**Lecturer:** A matching transistor's noise can be removed from the output of an amplifier while its signal stays. The circuit has a source of voltage $v_s$ and resistance $R_s$ driving node X, the gate of a common-source transistor. The drain is node Y, and a resistor $R$ connects Y back to X. A combiner forms

$$v_{out}=v_Y-A_v v_X .$$

The task is to find the $A_v$ that cancels the transistor's noise, and then the noise factor.

**Student:** Under which premises?

**Lecturer:** These:

1. Small signals, with all capacitances left out. The gate and the combiner inputs draw no current.
2. The drain is biased by an ideal, noiseless current source, and the transistor has infinite output resistance. Its drain current, counted from Y to ground, is $g_m v_X+i_n$, where $i_n$ is its noise.
3. The resistor's noise is a voltage $e_R$ in series with $R$, positive towards Y.
4. $R_s$ and $R$ are at the same reference temperature $T$. The one-sided spectral densities are $4kTR_s$ for the source, $4kTR$ for $e_R$ and $4kT\gamma g_m$ for $i_n$, with $\gamma$ a noise coefficient.
5. The combiner's noise is a voltage $e_A$ in series with its X input, of density $4kTR_A$ at the chosen $A_v$. This defines the equivalent noise resistance $R_A$.
6. All these noise sources are uncorrelated.

## The two node voltages

**Lecturer:** Let $I$ be the current through $R$ from X to Y. The gate draws nothing, so $I$ comes from the source. The combiner draws nothing either, so $I$ all enters the drain:

$$I=\frac{v_s-v_X}{R_s},\qquad I=g_m v_X+i_n,\qquad v_Y=v_X-RI+e_R .$$

Equating the first two expressions and multiplying by $R_s$ gives $v_s-v_X=g_mR_sv_X+R_si_n$, hence

$$v_X=\frac{v_s-R_s i_n}{1+g_mR_s}.$$

Putting $I=g_mv_X+i_n$ into the third equation gives $v_Y=(1-g_mR)v_X-Ri_n+e_R$. With $v_X$ inserted, the coefficient of $i_n$ is

$$-\frac{(1-g_mR)R_s+R(1+g_mR_s)}{1+g_mR_s}=-\frac{R+R_s}{1+g_mR_s},$$

so that

$$v_Y=\frac{(1-g_mR)v_s-(R+R_s)i_n}{1+g_mR_s}+e_R .$$

**Student:** Where does the input match come in?

**Lecturer:** With the noise sources off, $I=g_mv_X$, so the resistance seen into node X is $v_X/I=1/g_m$. Matching requires $g_mR_s=1$. Then the signal parts are

$$v_X=\frac{v_s}{2},\qquad v_Y=\left(1-\frac{R}{R_s}\right)v_X .$$

For $R>R_s$ the signal at Y is inverted with respect to X.

## The cancelling condition

**Student:** I object to the word "cancel". Noise powers add. How can subtracting one noisy voltage from another reduce the noise?

**Lecturer:** Powers add for uncorrelated sources. Here both voltages contain the same $i_n$, each multiplied by a fixed coefficient, so their amplitudes combine before anything is squared. The coefficient of $i_n$ in $v_{out}$ is

$$\frac{-(R+R_s)+A_vR_s}{1+g_mR_s}.$$

It vanishes if and only if

$$\boxed{A_v=1+\frac{R}{R_s}}$$

**Student:** Then the signal should cancel too. It passes through the same two nodes.

**Lecturer:** It reaches them in a different ratio. With $v_s=0$ and $e_R=0$, the noise current flows through $R_s$ and $R$ in series, so $v_X=-R_sI$ and $v_Y=-(R_s+R)I$. Both have the same sign, and their ratio is $1+R/R_s$. The signal ratio at match is $1-R/R_s$. Therefore, for the signal,

$$v_{out}=\left[\left(1-\frac{R}{R_s}\right)-\left(1+\frac{R}{R_s}\right)\right]v_X=-\frac{2R}{R_s}\,v_X=-\frac{R}{R_s}\,v_s .$$

For $R>R_s$ both terms of the difference are negative, so the two signal paths add in magnitude.

**Student:** The condition contains no $g_m$. Did it drop out by luck, because you matched the input?

**Lecturer:** No. Insert the condition before using any transistor equation:

$$v_{out}=v_X-RI+e_R-v_X-\frac{R}{R_s}v_X=e_R-R\left(I+\frac{v_X}{R_s}\right).$$

The source branch gives $I+v_X/R_s=v_s/R_s$. Thus

$$v_{out}=e_R-\frac{R}{R_s}\,v_s .$$

The drain current's dependence on $v_X$ was never used. Neither $g_m$ nor $i_n$ can appear in this result. The match fixes $g_m$ through the input resistance, while the cancellation fixes $A_v$ through the ratio of two resistors.

## The noise that remains

**Student:** Why does the resistor's noise survive? It also sends a current through $R_s$.

**Lecturer:** Test that claim. With $v_s=0$ and $i_n=0$, the source branch requires $v_X=-R_sI$ and the transistor requires $I=g_mv_X$. Together they give $I(1+g_mR_s)=0$, so $I=0$ and $v_X=0$. All of $e_R$ appears at Y and none at X, so the combiner has nothing at X with which to cancel it.

Now add the combiner's noise, which reaches the output as $-A_ve_A$. The output densities are:

- from the source: $4kTR_s(R/R_s)^2=4kTR^2/R_s$,
- from the feedback resistor: $4kTR$,
- from the transistor: zero,
- from the combiner: $4kTR_A(1+R/R_s)^2$.

The noise factor $F$ is the total output density divided by the part due to the source. Dividing each line by $4kTR^2/R_s$ gives

$$\boxed{F=1+\frac{R_s}{R}+\frac{R_A}{R_s}\left(1+\frac{R_s}{R}\right)^2}$$

The last term uses $R_s(1+R/R_s)^2/R^2=(1+R_s/R)^2/R_s$.

**Student:** You've traded the transistor's noise for the combiner's. Show me that I gain anything.

**Lecturer:** Compare with taking the output at Y and following it with a noiseless stage. At match, the source gain to Y is $(1-R/R_s)/2$, the transistor noise gives $-(R+R_s)i_n/2$, and $g_m=1/R_s$. For $R\neq R_s$,

$$F_Y=1+\frac{R+\gamma(R+R_s)^2/(4R_s)}{R_s(1-R/R_s)^2/4}
=1+\frac{4RR_s}{(R-R_s)^2}+\gamma\left(\frac{R+R_s}{R-R_s}\right)^2 .$$

The last factor exceeds 1 for positive $R$ and $R_s$, so $F_Y>1+\gamma$ whatever $R$ is chosen. The combined output has no such term in $\gamma$. It wins when $F<F_Y$, that is, when

$$R_A<R_{A,\max}=R_s\,\frac{F_Y-1-R_s/R}{(1+R_s/R)^2}.$$

## A television tuner input

**Student:** Put numbers in, for a tuner.

**Lecturer:** Take a model input stage for a 65 nm CMOS television tuner in a 75 ohm system. Assume $R=$ 450 ohm, $\gamma=$ 1 and $R_A=$ 25 ohm. Matching requires $g_m=1/R_s=$ 13.3 mA/V. The cancelling condition gives $A_v=$ 7, and the signal gain from X to the output is −12.

The additions to the noise factor are:

| Noise source | Output at Y | Combined output |
|---|---:|---:|
| Matching transistor | 1.96 | 0 |
| Feedback resistor | 0.960 | 0.167 |
| Combiner | not present | 0.454 |
| Noise factor, including 1 for the source | 3.92 | 1.62 |

With the noise figure defined as $10\log_{10}F$, the output at Y has 5.93 dB and the combined output has 2.10 dB.

The combined output has a lower noise figure than the output at Y throughout the plotted range of $R$, with $R_s=$ 75 ohm, $\gamma=$ 1 and $R_A=$ 25 ohm held fixed, the input matched and $A_v$ set to cancel at each $R$. Both curves fall as $R$ grows, but the output at Y stays above the bound $10\log_{10}(1+\gamma)=$ 3.01 dB, while the combined output drops below it.

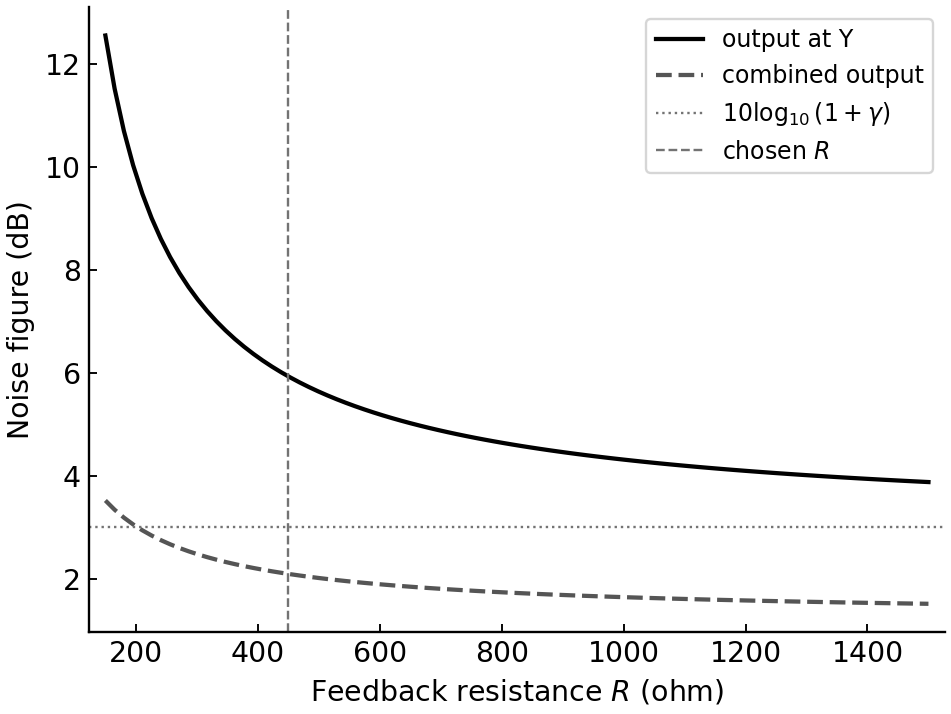

**Student:** And if my combiner is noisier than you assumed?

**Lecturer:** In this model the advantage lasts until $R_A$ reaches 152 ohm. Below that value, the combined output has the lower noise factor, even though the output at Y was granted a noiseless following stage.